# Dose defect at a multirate interface: how it responds to step size, substeps and flux

## The model and the question

An implanted layer releases interstitials into bulk silicon through a plane interface. Each side is a finite-volume grid advanced by backward Euler. The bulk takes one step $h$ while the layer takes $m$ equal substeps $\delta = h/m$. The flux $J(t)$, counted positive from layer to bulk, is a prescribed function linear in time with slope $J'$. Each side evaluates it separately, at the end of its own step. Reactions are switched off and the outer boundaries are closed.

The base run has $m$ = 10 and $h$ = 2 s, and covers a window of length $T$ = 20 s. The flux starts at an assumed $J_0$ = 2 × 10¹² cm⁻² s⁻¹ and has an assumed slope $J'$ = -5 × 10¹⁰ cm⁻² s⁻². The doses below are therefore those of the model.

Let $D$ be the dose received by the bulk minus the dose released by the layer, per unit area and per step $h$. Let $W$ be the sum of $D$ over the window. Negative values mean that interstitials vanish from the total inventory; positive values mean that they are created.

**Question.** How do $D$ and $W$ respond, in sign and size, to each of these changes, made one at a time from the base run?

1. The number of substeps rises to 20 at fixed $h$.
2. The step $h$ is halved at fixed $m$.
3. The step $h$ is halved at fixed substep $\delta$.
4. The slope of the flux changes sign, with $J_0$ fixed.
5. The starting flux $J_0$ is doubled, with the slope fixed.

## The result to reason from

Add the backward Euler balances of all cells on one side. Internal fluxes cancel in pairs, so the inventory of that side changes by the step length times the interface flux used in that step.

For a step from $t$ to $t+h$, the bulk receives

$$
h\,J(t+h) = hJ(t) + h^2J'.
$$

The layer releases

$$
\sum_{k=1}^{m}\frac{h}{m}\,J\!\left(t+\frac{kh}{m}\right)
= hJ(t) + h^2J'\,\frac{m+1}{2m},
$$

because $\sum_{k=1}^{m}k = m(m+1)/2$. Subtraction gives

$$
D = h^2J'\,\frac{m-1}{2m} = hJ'\,\frac{h-\delta}{2}.
$$

The second form has a direct reading. The average of a linear flux over several times equals the flux at their mean time. The bulk samples at $t+h$, while the mean sampling time of the layer is $t+(h+\delta)/2$. The bulk thus samples later by $(h-\delta)/2$. The flux changes by $J'$ times this time gap, and the difference acts for a time $h$.

The window holds $T/h$ steps, each with the same $D$, so

$$
W = \frac{T}{h}D = TJ'\,\frac{h-\delta}{2}.
$$

## Prediction by reasoning

**1. More substeps.** The layer's mean sampling time moves earlier, towards the middle of the step. The bulk still samples at the end. The time gap widens, so the loss grows: refining the layer alone makes the mismatch worse. The growth is bounded, since the factor $(m-1)/(2m)$ tends to $1/2$. Starting from the base run, no number of substeps can raise the loss by more than a factor 10/9.

**2. Half the step, same $m$.** The substep is halved too, so the time gap halves. The flux difference also acts for half as long. Hence $D$ keeps its sign and falls to 1/4. Twice as many steps fit into the window, so $W$ falls to 1/2.

**3. Half the step, same substep.** The number of substeps per step is halved. In units of $\delta$, the difference $h-\delta$ falls from 9 to 4. Hence $W$ falls to 4/9 and $D$ to 2/9. The reduction is stronger than in change 2 because the two sides now have more similar steps.

**4. Reversed slope.** The bulk still samples later, but a later sample of a rising flux is larger. The bulk receives more than the layer releases. Both $D$ and $W$ change sign and keep their size: the loss becomes a creation of interstitials.

**5. Doubled starting flux.** A constant added to $J$ contributes the same dose on both sides. It cancels, so $D$ and $W$ stay as they are. The transferred dose grows, so the lost fraction shrinks.

## Prediction by calculation

For the base run,

$$
D = h^2J'\,\frac{m-1}{2m}
$$

gives −9.00 × 10¹⁰ cm⁻² per step. Over the 10 steps of the window, $W$ is −9.00 × 10¹¹ cm⁻². Inserting the changed parameters gives:

| Run | $D$ (cm⁻²) | $W$ (cm⁻²) | $W$ relative to base |
|---|---:|---:|---:|
| Base | −9.00 × 10¹⁰ | −9.00 × 10¹¹ | 1 |
| 1. More substeps | −9.50 × 10¹⁰ | −9.50 × 10¹¹ | 1.06 |
| 2. Half $h$, same $m$ | −2.25 × 10¹⁰ | −4.50 × 10¹¹ | 0.500 |
| 3. Half $h$, same $\delta$ | −2.00 × 10¹⁰ | −4.00 × 10¹¹ | 0.444 |
| 4. Reversed slope | 9.00 × 10¹⁰ | 9.00 × 10¹¹ | −1 |
| 5. Doubled $J_0$ | −9.00 × 10¹⁰ | −9.00 × 10¹¹ | 1 |

For change 5, the lost fraction needs the time integral of the flux,

$$
Q = \int_0^T J\,dt = J_0T + \frac{J'T^2}{2}.
$$

It is 3.00 × 10¹³ cm⁻² in the base run and 7.00 × 10¹³ cm⁻² after doubling $J_0$. The lost fraction $|W|/Q$ therefore falls from 3 % to 1.29 %.

## One further change: share the flux

Now let the layer add up the dose it releases in its $m$ substeps,

$$
P = \sum_{k=1}^{m}\delta\,J(t+k\delta),
$$

and let the bulk use the constant flux $P/h$ in its step. The bulk receives $h(P/h)=P$, which is what the layer released. Hence $D=0$ and $W=0$. This cancellation does not use the linearity of $J$.

Sharing restores the balance between the sides, but the transferred dose still differs from the time integral of the flux. For linear $J$,

$$
P-\int_t^{t+h}J\,dt'
= h^2J'\,\frac{m+1}{2m}-\frac{h^2J'}{2}
= \frac{h^2J'}{2m}.
$$

Over the window this adds up to $TJ'\delta/2$, or −1.00 × 10¹¹ cm⁻² for the base run. The negative sign means that too few interstitials cross the interface; those that do not cross remain in the layer.

The response to more substeps is now reversed. With 20 substeps, this transfer error shrinks to −5.00 × 10¹⁰ cm⁻², whereas the unshared mismatch grew in change 1. With a shared flux, refining the layer improves the transferred dose; with separate fluxes, it enlarges the inventory defect.

How do the inventory defect with separate fluxes and the transfer error with a shared flux respond to the number of substeps? The plot shows both over the window for fixed $h$ = 2 s, $T$ = 20 s and $J'$ = -5 × 10¹⁰ cm⁻² s⁻², with continuous lines as a guide between the integer values of $m$. As $m$ grows, the inventory defect moves away from zero and levels off, while the transfer error shrinks towards zero.

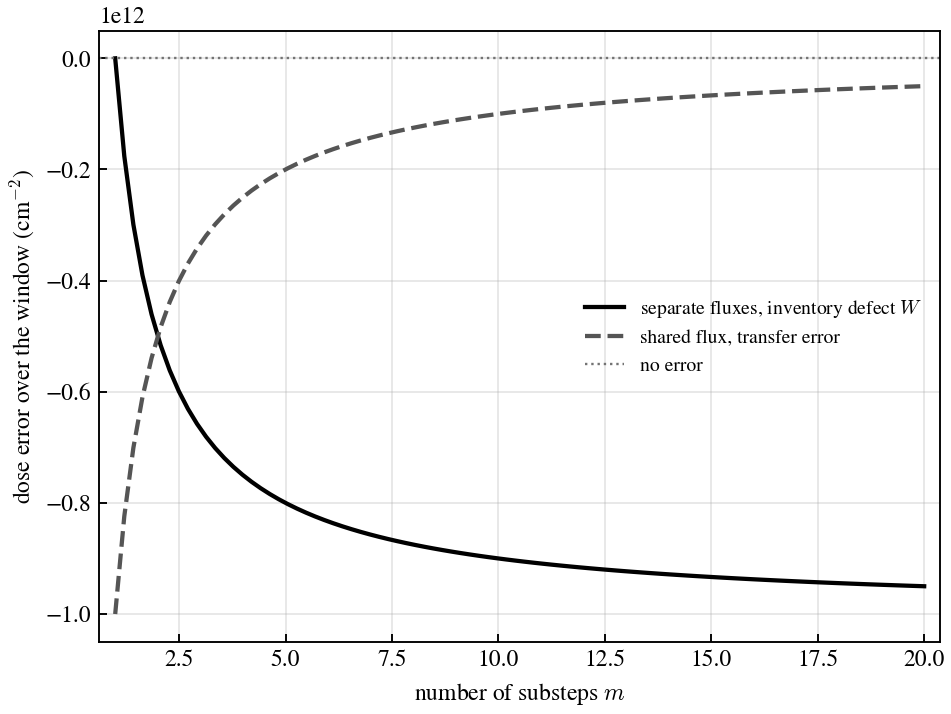

